Which reactant limits a depleted wafer zone, and what happens when something changes?

QUESTION

Tungsten grows on a wafer by

2 WF₆ + 3 SiH₄ → 2 W + 3 SiF₄ + 6 H₂.

Both reactants enter at a partial pressure of 10 Pa in a carrier gas, at a total pressure of 1000 Pa and a temperature of 600 K. The gas flows along the wafer, and growth upstream uses up part of both reactants. We look at a zone 15 cm behind the leading edge. Seven changes are made, one at a time, each starting from the same base state:

A. more WF₆ in the zone
B. more SiH₄ in the zone
C. more SiH₄ at the inlet
D. more WF₆ at the inlet
E. a thinner diffusion film
F. a doubled gas velocity
G. a doubled total pressure at the same molar feed

For each one, does the tungsten flux in the zone rise, fall or stay, and by how much?

THE LOCAL RESULT

Premises: the reactants are dilute, so each diffuses independently through the carrier. They cross a stagnant isothermal film of thickness d, the same for both. They react at the surface alone, by the equation above. The surface reaction is so fast that the two cannot coexist there: at least one surface concentration is zero.

Let c_W and c_S be the concentrations of WF₆ and SiH₄ outside the film, D_W and D_S their diffusion coefficients, and J the molar flux of tungsten into the layer. One WF₆ supplies one W, and each W needs 3/2 SiH₄. With surface concentrations c_W,s and c_S,s,

J = D_W (c_W − c_W,s)/d
(3/2) J = D_S (c_S − c_S,s)/d.

Neither surface concentration can be negative, so J cannot exceed D_W c_W/d or 2 D_S c_S/(3d). Since one surface concentration is zero, one of these bounds is reached:

J = min(D_W c_W, 2 D_S c_S/3)/d.   (1)

The bounds are equal at the switch ratio

r_c = (c_S/c_W) at the switch = (3/2) δ, with δ = D_W/D_S.   (2)

Below r_c silane limits; above it WF₆ limits. The ratio to insert is the one outside the film at the place of interest.

FROM THE INLET TO THE ZONE

Take a channel of height H with mean gas velocity u and deposition on the wafer face alone. Let c_W and c_S now be the flow-averaged concentrations at distance x from the leading edge, neglect diffusion along the flow, and keep u, d and the temperature constant along x. A balance over a short slice gives

uH dc_W/dx = −J,   uH dc_S/dx = −(3/2) J.

With the dimensionless distance s = D_W x/(uHd), equation (1) turns the first balance into

dc_W/ds = −min(c_W, c_S/r_c).

The two balances also show that A = (3/2) c_W − c_S does not change along the flow. The local ratio is therefore

r = c_S/c_W = 3/2 − A/c_W.   (3)

If the inlet ratio r₀ lies between r_c and 3/2, then A is positive and r falls as WF₆ is used up. This needs δ < 1. The wafer then starts WF₆-limited and can become silane-limited downstream.

Before the switch, c_W = c_W0 exp(−s), where the index 0 marks the inlet. Equation (3) with r = r_c gives the concentrations at the switch and its position:

c_Wc = A/(3/2 − r_c),   c_Sc = r_c c_Wc,   s_c = ln(c_W0/c_Wc).

After the switch, dc_S/ds = −c_S/δ, so silane decays exponentially. For a zone at s_L > s_c the flux is

J_L = (D_W/d) c_Wc exp[−(s_L − s_c)/δ].   (4)

THE BASE STATE

The model system has assumed diffusion coefficients D_W = 20 cm²/s and D_S = 40 cm²/s and an assumed film thickness d = 1 cm. The channel height is 2 cm and the gas velocity 2 m/s. All fluxes below are results of this model. Inlet concentrations follow from the ideal gas law, c = p_i/(RT), with p_i the partial pressure.

Switch ratio: r_c = 0.750
Inlet ratio: r₀ = 1, so WF₆ limits at the leading edge
Position of the switch: s_c = 0.405, or x = 8.11 cm
Position of the zone: s_L = 0.750
Ratio in the zone: r_L = 0.501, so SiH₄ limits there
Flux at the leading edge: 401 µmol/(m² s)
Flux in the zone: 134 µmol/(m² s)

The inlet ratio names the wrong reactant for the zone. That is the trap in the questions below.

Which reactant limits growth at each distance from the leading edge? The plot shows the two bounds in (1) along the wafer for the base state, with both inlet partial pressures at 10 Pa, a gas velocity of 2 m/s and a film thickness of 1 cm; the lower curve at each place is the tungsten flux. The WF₆ bound is the lower one up to the switch at 8.11 cm, and the SiH₄ bound is the lower one beyond it, including the zone at 15 cm.

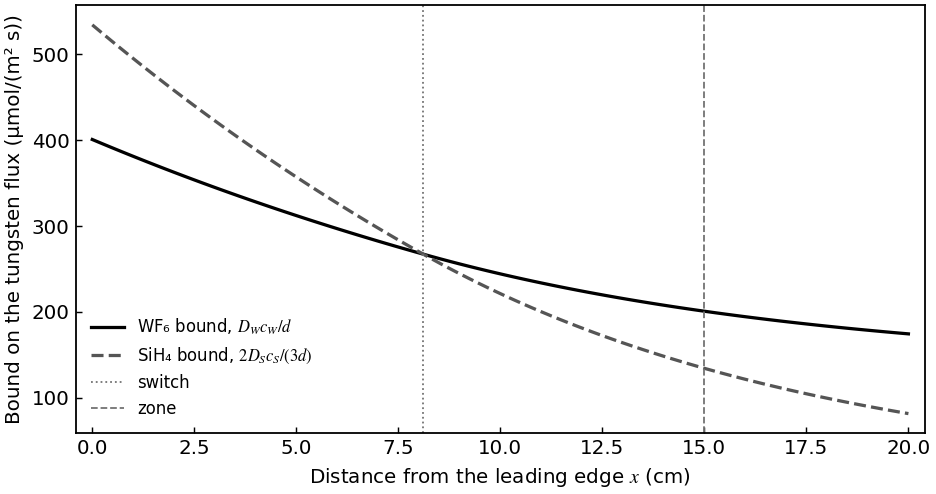

A. MORE WF₆ IN THE ZONE

Change: a side inlet just ahead of the zone raises the local c_W by 20 %. Nothing upstream changes, and the local c_S stays the same.

Reasoning: silane sets the smaller bound in (1). Raising the larger bound leaves the minimum where it was. Expected effect: none.

Calculation: the ratio r_L drops to 0.418, further below r_c. The flux changes by 0 %. The same argument tells how much WF₆ the zone can spare: its local concentration can fall by 33.2 % before the two bounds meet and the flux begins to respond.

B. MORE SiH₄ IN THE ZONE

Change: the side inlet raises the local c_S instead, first by 20 %, then to twice its base value.

Reasoning: the flux is proportional to c_S until the ratio reaches r_c. From there on WF₆ limits and further silane adds nothing. A small addition should act in full, while a large one may be cut off.

Calculation: if c_S is multiplied by f ≥ 1, equation (1) gives

J_new/J_L = min(f, r_c/r_L).

The cap r_c/r_L is 1.50. The first addition stays below it, so the flux rises by 20 %. Doubling exceeds it, so the flux rises by 49.6 % instead of 100 %.

C. MORE SiH₄ AT THE INLET

Change: c_S0 rises by 5 %, with c_W0 unchanged.

Reasoning: the part of the wafer ahead of the switch is WF₆-limited. It grows no faster and takes no more silane, so the whole addition arrives at the old switch point. There it joins a smaller amount of silane than at the inlet, and the relative gain is larger by the factor c_S0/c_Sc. The switch point also moves, but the two bounds are equal at the switch, so this shift has no first-order effect. Beyond it silane decays by a fixed factor per length, which preserves relative gains. Hence, for small changes,

relative change of J_L = (c_S0/c_Sc) × relative change of c_S0.

The factor is 2, so we expect a rise of about 10 %.

Calculation: inserting the new inlet concentration into A, c_Wc, s_c and (4), without the small-change step, gives a rise of 11.1 %. The switch moves downstream from s_c = 0.405 to 0.511, still ahead of the zone.

D. MORE WF₆ AT THE INLET

Change: c_W0 rises by 5 %, with c_S0 unchanged.

Reasoning: from case A one might expect no effect. But the inlet feeds the upstream part too, and that part is WF₆-limited. It now grows faster and takes more silane, which the zone then lacks. The flux in the zone must fall.

For the size, note that the upstream part uses c_S0 − c_Sc of silane per unit volume of gas before the switch. As in case C, the shift of the switch has no first-order effect. For small changes, the use up to the old switch point therefore grows in proportion to c_W0. Compared with the silane left at that point, this gives

relative change of J_L = −[(c_S0 − c_Sc)/c_Sc] × relative change of c_W0.

The factor including its sign is −1, so we expect a fall of about 5 %.

Calculation: equation (4) with the new inlet concentration gives a fall of 4.13 %. The leading edge gains 5 % at the same time, so the growth rates at the two places move further apart.

E. A THINNER DIFFUSION FILM

Change: d is reduced by 10 % along the whole wafer, with u and H fixed.

Reasoning: at given local concentrations, (1) says that J rises as 1/d. Yet the upstream part also deposits faster, and less silane reaches the zone. The concentrations at the switch do not depend on d, and neither does s_c. The distance s_L varies as 1/d. For a small relative thinning ε, the prefactor in (4) therefore gains ε while the exponential loses ε s_L/δ. Depletion wins if s_L/δ > 1. Here s_L/δ = 1.50, so the flux should fall, by about 5 %.

Calculation: with the new d in both places, (4) gives a fall of 5.95 %.

F. A DOUBLED GAS VELOCITY

Change: u is doubled at the same inlet concentrations, with d held fixed.

Reasoning: the gas has half the time to lose its reactants, so the flux must rise. Before using (4), check which side of the switch the zone is on. The value of s_L halves, while s_c depends on inlet concentrations and δ alone.

Calculation: the new s_L is 0.375, which is smaller than s_c = 0.405. The local ratio is 0.773, above r_c, so the zone has become WF₆-limited. Equation (4) no longer applies. The flux is now

J_L = (D_W/d) c_W0 exp(−s_L),

which is 2.05 times the base value. Carrying on with (4) would have given a factor of 2.12. In this new state, extra WF₆ from the side inlet of case A raises the flux, and extra SiH₄ from the side inlet does not.

G. A DOUBLED TOTAL PRESSURE AT THE SAME MOLAR FEED

Change: the total pressure is doubled. Mole fractions, molar feed, temperature and d stay the same.

Reasoning: in an ideal gas at fixed temperature and composition, concentrations vary as p and, by the kinetic theory of dilute gases, diffusion coefficients as 1/p. Each product D c in (1) is unchanged, and so is δ. At fixed molar feed u varies as 1/p, so s_L, which contains D_W/u, is unchanged too. Expected effect: none.

Calculation: the halved D_W, doubled concentrations and halved u give 134 µmol/(m² s), the base flux.

The condition on the feed matters. If u is held instead, the molar feed doubles and s_L halves while D_W c_W0 stays the same. The zone then has the flux of case F, 2.05 times the base value, and WF₆ limits it.